# Self-sputtering runaway and the cost of ion return

Dear Clara,

A sputtered titanium atom that is ionised and pulled back to the target does two things: it may eject further atoms, and it is itself lost to the wafer. The first effect sets a runaway criterion, the second a rate loss at equal power. Both follow from one count of atoms and ions.

## What I assume

1. The target is hit by singly charged ions of the working gas and by singly charged titanium ions. Each ion arrives with energy $eV$, where $V$ is the discharge voltage and $e$ the elementary charge.
2. A gas ion ejects on average $Y_g$ titanium atoms, and a titanium ion ejects $Y$, the self-yield. The ejected atoms are neutral.
3. An ejected atom is ionised with probability $a$. Once ionised, it returns to the target with probability $b$ and sticks there. Neutral atoms do not return. The values of $a$ and $b$ stay constant during a pulse, which presumes that the plasma keeps supplying ionising electrons.
4. The discharge power is the power carried to the target by ions. Secondary electrons are left out of the power balance.
5. Each chain of returns finishes at the voltage at which it began.
6. Atoms that do not return reach the wafer with a fixed probability, the same in dc and pulsed operation, and stay there.

Since $b$ is conditional on ionisation, the probability that an ejected atom comes back as an ion is the product

$$r = ab .$$

## Counting the generations

Take one gas ion. It ejects $Y_g$ atoms, which I call generation zero. Of these, $rY_g$ return, and each returning ion ejects $Y$ more. Generation one therefore has $Y_g\,(rY)$ atoms on average. The same step repeats, so generation $n$ has

$$S_n = Y_g\,(rY)^n .$$

The sum over the first $N$ generations is a finite geometric series. For $rY\neq 1$,

$$\sum_{n=0}^{N-1} S_n = Y_g\,\frac{1-(rY)^N}{1-rY}.$$

If $rY<1$, the power $(rY)^N$ tends to zero as $N$ grows, and the total number of atoms ejected per gas ion is

$$S = \frac{Y_g}{1-abY}. \tag{1}$$

Recycling thus multiplies each primary ejection by $1/(1-abY)$.

## The runaway criterion

If $rY=1$, every generation is as large as the one before it, and $N$ generations give $N Y_g$ atoms, a sum without bound. Now remove the gas ions. A population of $n_m$ returning titanium ions is followed by $rY\,n_m$ returning ions in the next generation. The bombardment maintains itself when these two numbers agree, which for $n_m\neq0$ means

$$abY = 1. \tag{2}$$

For $abY>1$ each generation exceeds the last, and the bombardment grows until one of the assumed constants changes. For $abY<1$ it dies out unless gas ions renew it.

For your case, $Y<1$, the verdict needs no knowledge of $a$ or $b$. Both are probabilities, so $ab\le1$ and

$$abY \le Y < 1 .$$

Runaway is excluded at any voltage where the self-yield is below one, and the multiplication cannot exceed $1/(1-Y)$.

The same inequality decides whether recycling helps the film. A fraction $1-r$ of the ejected atoms escapes, so each gas ion delivers $(1-r)Y_g/(1-rY)$ atoms, against $Y_g$ without return at the same voltage. The relative change is

$$\frac{1-r}{1-rY}-1 = -\,\frac{r(1-Y)}{1-rY}, \tag{3}$$

which is negative for $Y<1$ and $r>0$. Each returning ion takes one atom out of the flux and puts back fewer than one.

## What the power buys

At equal power we must also pay for the returning ions. The number of ion impacts per gas ion is one for the gas ion itself plus $rS$ for the returning titanium:

$$K = 1+\frac{rY_g}{1-rY} = \frac{1+r(Y_g-Y)}{1-rY}. \tag{4}$$

These impacts cost an energy $KeV$. The number of escaping atoms is $(1-r)S$. Dividing, the factor $1-rY$ cancels, and the number of escaping atoms per unit energy is

$$\eta = \frac{(1-r)S}{KeV} = \frac{1-r}{1+r(Y_g-Y)}\;\frac{Y_g}{eV}. \tag{5}$$

The multiplication in (1) therefore brings no gain of its own at fixed power: it raises the number of ejected atoms and the number of paid impacts together.

Two further premises simplify (5). First, let gas and titanium ions have equal yields at equal voltage, $Y_g=Y$. The denominator $1+r(Y_g-Y)$ becomes one, and

$$\eta = (1-ab)\,\frac{Y}{eV}. \tag{6}$$

Second, let the yield follow $Y\propto V^{1/2}$ over the voltages compared. Then $Y/V\propto V^{-1/2}$: doubling the voltage doubles the price of an ion but raises its yield by a factor $\sqrt2$.

## Pulsed against dc

Let the dc discharge run at $V_\mathrm{dc}$ with no ion return, $ab=0$, and the pulsed one at $V_\mathrm{pulse}$ with return probability $ab$ per ejected atom. Equal average power over equal time means equal energy. By premise 6 the ratio of deposition rates is then the ratio of the two values of $\eta$:

$$\frac{\mathcal R_\mathrm{pulse}}{\mathcal R_\mathrm{dc}} = (1-ab)\left(\frac{V_\mathrm{pulse}}{V_\mathrm{dc}}\right)^{-1/2}. \tag{7}$$

This is the factor to which the rate falls. The duty cycle does not appear, because (6) counts atoms per unit energy, however that energy is distributed in time.

If the yields differ but both scale as $V^{1/2}$, equation (5) divides the right side of (7) by $1+ab(Y_g-Y)$, with the yields taken at $V_\mathrm{pulse}$. For $ab>0$, a gas yield above the self-yield makes the ratio smaller still.

The square-root law also turns (2) into a voltage. Writing $Y_\mathrm{dc}$ for the self-yield at $V_\mathrm{dc}$, the condition $ab\,Y_\mathrm{dc}(V/V_\mathrm{dc})^{1/2}=1$ gives

$$V_\mathrm{run} = \frac{V_\mathrm{dc}}{(ab\,Y_\mathrm{dc})^2}. \tag{8}$$

## Numbers for a model titanium target

Compare dc operation at 400 V with pulses at 900 V, both at an average power of 1 kW. I assume a self-yield of 0.5 at the dc voltage, equal gas and self-yields, an ionisation probability $a$ = 0.8 and a return probability $b$ = 0.7. These are parameters of a model target, and the results below belong to that model.

The square-root law gives $Y$ = 0.750 at the pulse voltage, still below one. With $ab$ = 0.560, the runaway parameter is $abY$ = 0.420, and recycling multiplies each primary ejection by 1.72. By (3), each gas ion nevertheless delivers only 0.759 times what it would deliver without return at the same voltage.

The power divided by $eV$ gives the ion impacts per second. Multiplying by $Y$ gives the ejected atoms, of which the fraction $ab$ returns in the pulsed case:

| Rate in $\mathrm{s^{-1}}$ | dc | pulsed |
|---|---|---|
| Ion impacts | 1.56 × 10¹⁹ | 6.94 × 10¹⁸ |
| Atoms ejected | 7.80 × 10¹⁸ | 5.20 × 10¹⁸ |
| Atoms returned as ions | 0 | 2.91 × 10¹⁸ |
| Atoms escaping | 7.80 × 10¹⁸ | 2.29 × 10¹⁸ |

The last row gives a pulsed-to-dc ratio of 0.293. Equation (7) splits it into a factor 0.440 from ion return and a factor 0.667 from the higher voltage, so in this model ion return is the larger of the two losses. If the square-root law and the values of $a$ and $b$ are continued upward, (8) puts runaway at 5100 V, above the pulse voltage. The model target pays for ion return without reaching self-sustained sputtering.

Equation (7) separates the loss from ion return from the loss due to the higher voltage; its rate ratio at equal average power is plotted here against the pulse voltage for three values of $b$, with $V_\mathrm{dc}$ = 400 V and $a$ = 0.8 held fixed. Every curve falls as the voltage rises, and ion return lowers the ratio by the same factor at every voltage. For $b$ = 0.7 the ratio is already down to 0.440 where the pulse voltage equals the dc voltage.

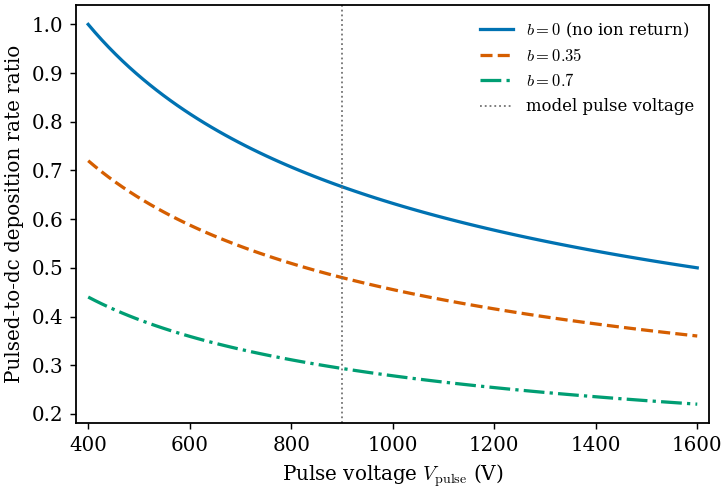

Yours,
Martin